\section*{Question: which mask spacing protects the neighbour of a forksheet with 50~nm wide sheets?}

I am laying out the mask for a gate-metal removal step in a stack of high-drive logic sheets. The sheets have width $W=50$~nm. Metal has merged in the gaps between them, so each gap is filled across the full width. This metal has to be cleared, while the metal of a neighbouring device has to stay under a mask.

For sheets with two open edges I use the following rule. The etchant enters from both edges and clears half the width from each. During the same time it also attacks the metal sideways under the neighbouring mask. With an overetch $o$ (extra time as a fraction of the clearing time) and an overlay margin $m$, the distance from the mask edge to the metal to be kept is at least
\begin{equation}
s_2=\frac{W(1+o)}{2}+m .
\label{eq:two}
\end{equation}

Now one edge of every sheet touches a dielectric wall, as in a forksheet. The masked neighbour stands on the open side. My model has an assumed overetch $o=0.3$, an assumed overlay margin $m=5$~nm and an assumed etch rate $r=0.1$~nm/s. Does the half-width in Eq.~(\ref{eq:two}) carry over, and if not, what replaces it?

\section*{Answer}

The half-width does not carry over. With one edge closed, a single etch front has to cross the full width, and the smallest safe spacing is
\begin{equation}
s_1=W(1+o)+m .
\label{eq:one}
\end{equation}
For your numbers this is 70~nm. Keeping the half-width gives 37.5~nm, which is too small by 32.5~nm. Below I set out the premises, then the wrong route and what exposes it, then the derivation of Eq.~(\ref{eq:one}).

\subsection*{Premises and conventions}

\begin{itemize}
\item The coordinate $x$ runs across the sheet, from the open edge at $x=0$ to the wall at $x=W$. Merged metal fills the gap over this whole length.
\item Inner spacers close the gap along the direction of the channel current, and the sheets close it above and below. Etchant can therefore enter a gap at its open edges and nowhere else.
\item Every exposed metal face recedes along its normal at the same constant rate $r$, whether it lies deep in a gap or under the mask.
\item The sheets with their gate dielectric, the wall, the spacers and the mask do not etch. Etchant does not run ahead of the metal front along an interface.
\item The open ends of the gaps and the metal at the mask edge are exposed at the same instant, $t=0$. Metal on the outer side of the sheet edge is given zero thickness at first; a later section restores it.
\item The clearing time $t_{\rm c}$ is the time at which the last metal leaves the gap. The etch lasts $t_{\rm e}=(1+o)\,t_{\rm c}$.
\item The spacing $s$ is the horizontal distance from the nominal mask edge to the nearest metal to be kept. The real mask edge may be displaced by up to $m$ in either direction.
\end{itemize}

\subsection*{A wrong attempt (its result must not be used)}

The attempt starts from the rule for two open edges and reads it as a property of the sheet: ``merged metal in a gap of width $W$ is cleared once the etchant has advanced by half the width.'' It then writes the clearing length of the forksheet as
\begin{equation}
L_{\rm w}=\frac{W}{2}\qquad\mbox{(wrong)} .
\label{eq:wrongL}
\end{equation}
The subscript w marks quantities of this wrong attempt. Division by the rate and addition of the overetch give the etch time
\begin{equation}
t_{\rm w}=(1+o)\,\frac{W}{2r}\qquad\mbox{(wrong)},
\label{eq:wrongt}
\end{equation}
which is 325~s. In this time the attack under the mask advances by
\begin{equation}
u_{\rm w}=r\,t_{\rm w}=\frac{W(1+o)}{2}\qquad\mbox{(wrong)},
\label{eq:wrongu}
\end{equation}
or 32.5~nm. With the overlay margin the attempt arrives at
\begin{equation}
s_{\rm w}=\frac{W(1+o)}{2}+m\qquad\mbox{(wrong)},
\label{eq:wrongs}
\end{equation}
that is, 37.5~nm. This equals Eq.~(\ref{eq:two}), as if the wall were absent.

\subsection*{The symptom}

Put the etch time of Eq.~(\ref{eq:wrongt}) back into the gap that it is meant to clear. The one front starts at $x=0$ and stands at $x=r\,t_{\rm w}$ when the etch ends. The metal left between the front and the wall has the length
\begin{equation}
\ell=W-r\,t_{\rm w}=W-\frac{W(1+o)}{2}=\frac{W(1-o)}{2} .
\label{eq:resid}
\end{equation}
This is positive for every overetch $o<1$. In your case 17.5~nm of metal remains beside the wall, in a gap that the attempt declares cleared and overetched.

The same symptom shows in the times. The front needs $W/r$ to reach the wall, so the etch stops after the fraction
\begin{equation}
\frac{t_{\rm w}}{W/r}=\frac{1+o}{2}
\label{eq:fraction}
\end{equation}
of the time needed, here 0.650. An etch with a positive overetch must have a ratio above 1. Raising $o$ to 1 in Eq.~(\ref{eq:wrongt}) brings the front to the wall at the last instant of the etch, and then no time beyond clearing is left.

\subsection*{The faulty line}

The faulty line is Eq.~(\ref{eq:wrongL}). The steps after it apply correct relations to a wrong length.

The length $W/2$ is the place where two equal fronts meet. Each of them removes half of the metal because the other removes the other half. The wall supplies no second front, so the half of the gap next to the wall is left to the front from the open edge. That front has to travel $W/2$ further.

\subsection*{The mended derivation}

\textbf{Step 1: clearing time.} Treat both kinds of sheet together. Let a front enter at $x=0$ with rate $r$, and let a second one enter at $x=W$ with rate $\beta r$, where $0\le\beta\le1$. Two open edges correspond to $\beta=1$, and the wall corresponds to $\beta=0$. The positions of the fronts are
\begin{equation}
x_1(t)=r\,t,\qquad x_2(t)=W-\beta\,r\,t .
\label{eq:fronts}
\end{equation}
The metal is gone when $x_1=x_2$, which gives
\begin{equation}
t_{\rm c}=\frac{W}{r(1+\beta)} .
\label{eq:tc}
\end{equation}
The front from $x=0$ has then travelled the clearing length
\begin{equation}
L=r\,t_{\rm c}=\frac{W}{1+\beta} .
\label{eq:L}
\end{equation}
For $\beta=1$ this is $W/2$, the length in your rule. For $\beta=0$ it is $W$, the length for the forksheet.

\textbf{Step 2: attack under the mask.} Let the mask lie on a flat metal film, with its edge at $y=0$ and the covered metal at $y>0$. Since every face recedes along its normal at the rate $r$, the metal removed after a time $t$ consists of the points within a distance $r\,t$ of the initially exposed surface. For a covered point at depth $d$ below the top of the film, the nearest exposed point is the mask edge, at the distance $\sqrt{y^2+d^2}$. At this depth the attack therefore reaches
\begin{equation}
y(d)=\sqrt{(r\,t)^2-d^2},\qquad d\le r\,t .
\label{eq:profile}
\end{equation}
The largest value occurs at $d=0$, directly beneath the mask, and equals $r\,t$. If the film bends over a step on its way to the neighbour, the front still covers a path of length $r\,t$ within the metal, and the horizontal part of such a path is no longer than the path itself. Hence $r\,t$ bounds the horizontal reach in that case too.

At the end of the etch the reach is
\begin{equation}
u=r\,t_{\rm e}=(1+o)\,L=\frac{W(1+o)}{1+\beta} .
\label{eq:u}
\end{equation}
The rate has cancelled, because the same rate governs the gap and the metal under the mask. For the forksheet $u_1=W(1+o)$, which is 65~nm.

\textbf{Step 3: overlay.} Let the real mask edge be displaced by $\delta$ towards the metal to be kept, with $-m\le\delta\le m$. Its distance from that metal is $s-\delta$. The metal stays intact if $s-\delta\ge u$ for every allowed $\delta$. The strictest case is $\delta=m$, so
\begin{equation}
s\ge u+m=\frac{W(1+o)}{1+\beta}+m .
\label{eq:final}
\end{equation}
With $\beta=1$ the bound is your Eq.~(\ref{eq:two}), and with $\beta=0$ it is Eq.~(\ref{eq:one}).

\textbf{Check by reflection.} Reflect the forksheet gap in the plane of the wall. The gap and its image form one gap of length $2W$ with two open edges. By symmetry the two fronts meet in the plane of the wall, so each half clears just as the forksheet does. Inserting the width $2W$ into the two-edge rule gives the reach $2W(1+o)/2=W(1+o)$, in agreement with Eq.~(\ref{eq:u}) at $\beta=0$.

\subsection*{Size of the error for your sheets}

Subtracting Eq.~(\ref{eq:wrongs}) from Eq.~(\ref{eq:one}) gives
\begin{equation}
s_1-s_{\rm w}=\frac{W(1+o)}{2},
\label{eq:error}
\end{equation}
which is 32.5~nm. The reach under the mask is wrong by a factor of 2. The spacing is wrong by the smaller factor 1.87, since the overlay margin enters both results unchanged. These are results of the model with its assumed $o$, $m$ and $r$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Half-width (wrong) & Full width \\
\hline
Clearing length (nm) & 25 & 50 \\
Etch time (s) & 325 & 650 \\
Reach under the mask (nm) & 32.5 & 65 \\
Smallest spacing (nm) & 37.5 & 70 \\
\hline
\end{tabular}
\end{center}

What the error does depends on which numbers are passed on.

\emph{Both the time and the spacing are wrong.} The etch stops at $t_{\rm w}$. The neighbour stays intact, because the spacing matches the short etch. The forksheet keeps the 17.5~nm of metal from Eq.~(\ref{eq:resid}) in each gap.

\emph{The time is corrected, but the mask stays at $s_{\rm w}$.} The gaps are now cleared, but the attack passes the edge of the metal to be kept. If the metal continues far enough under the mask, the length lost from it is
\begin{equation}
\lambda(\delta)=u_1-(s_{\rm w}-\delta)=\frac{W(1+o)}{2}-m+\delta .
\label{eq:loss}
\end{equation}
With perfect alignment this is 27.5~nm. Over the allowed displacements it runs from 22.5~nm to 32.5~nm. The loss is positive even at the favourable end, so no alignment within the margin saves the neighbour.

Equation~(\ref{eq:one}) can also be solved for the widest forksheet that a given spacing $s$ allows:
\begin{equation}
W_{\max}=\frac{s-m}{1+o} .
\label{eq:wmax}
\end{equation}
For $s=s_{\rm w}$ the result is $W/2$, or 25~nm. The wrong spacing thus suits a forksheet half as wide as yours.

The smallest safe spacing rises twice as steeply with the sheet width for one open edge as for two, so the line for one open edge reaches the level $s_{\rm w}$ already at 25~nm, and the line for two open edges only at 50~nm. Plotted are $s_1$ from Eq.~(\ref{eq:one}) and $s_2$ from Eq.~(\ref{eq:two}) against $W$, with $o=0.3$ and $m=5$~nm held fixed.

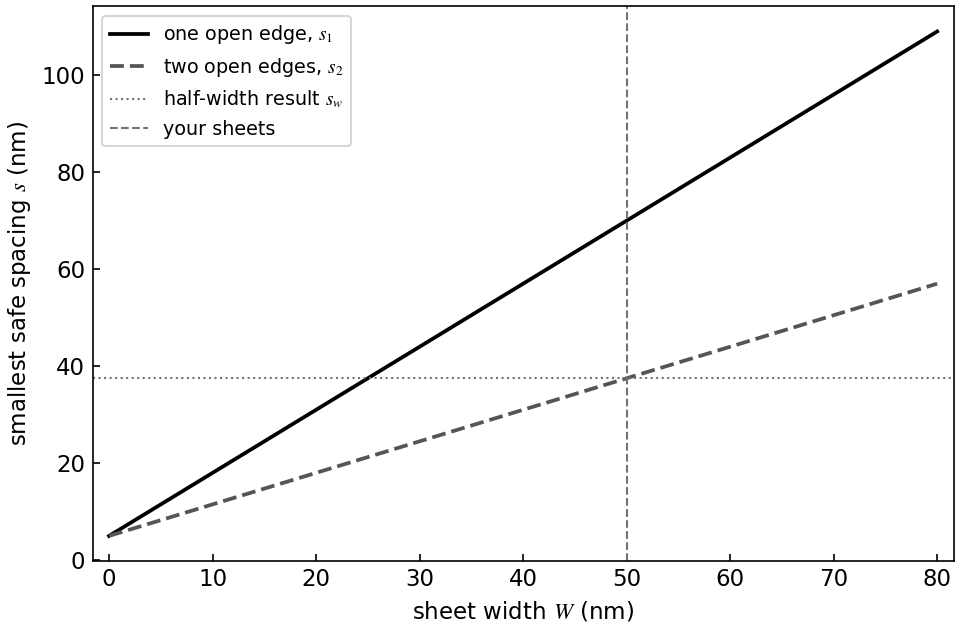

\subsection*{Metal on the outer side of the sheet edge}

Now let metal of thickness $h$ cover the open edge of the stack. The front has to cross it before it enters the gap, so $h$ adds to the clearing length for both kinds of sheet:
\begin{equation}
s_1=(1+o)(W+h)+m,\qquad
s_2=(1+o)\left(\frac{W}{2}+h\right)+m .
\label{eq:side}
\end{equation}
Both spacings grow by $(1+o)h$. Their difference remains $W(1+o)/2$, so the size of the error in Eq.~(\ref{eq:error}) does not depend on $h$.

\subsection*{Both kinds of sheet in one etch}

Suppose that the same etch also clears sheets of width $W$ with two open edges, and set $h=0$ again. The etch has to last $(1+o)W/r$ for the sake of the forksheets. The two-edge gaps are clear after $W/(2r)$, so their own overetch is
\begin{equation}
o_2=\frac{(1+o)W/r}{W/(2r)}-1=1+2o,
\label{eq:o2}
\end{equation}
which is 1.60 here. Every mask edge is exposed to the etchant for the same time. The mask beside a two-edge stack therefore also needs the spacing $W(1+o)+m$, although Eq.~(\ref{eq:two}) would suffice if that stack were etched by itself.

For forksheets of width $W_1$ and two-edge sheets of width $W_2$ in one etch, the longer clearing length sets the time:
\begin{equation}
s\ge(1+o)\,\max\left(W_1,\frac{W_2}{2}\right)+m .
\label{eq:mixed}
\end{equation}
The forksheets determine the spacing as soon as $W_1>W_2/2$. So the length to carry from one layout to another is the longest path that a front must travel to clear a gap, and for your forksheet that path is the full sheet width.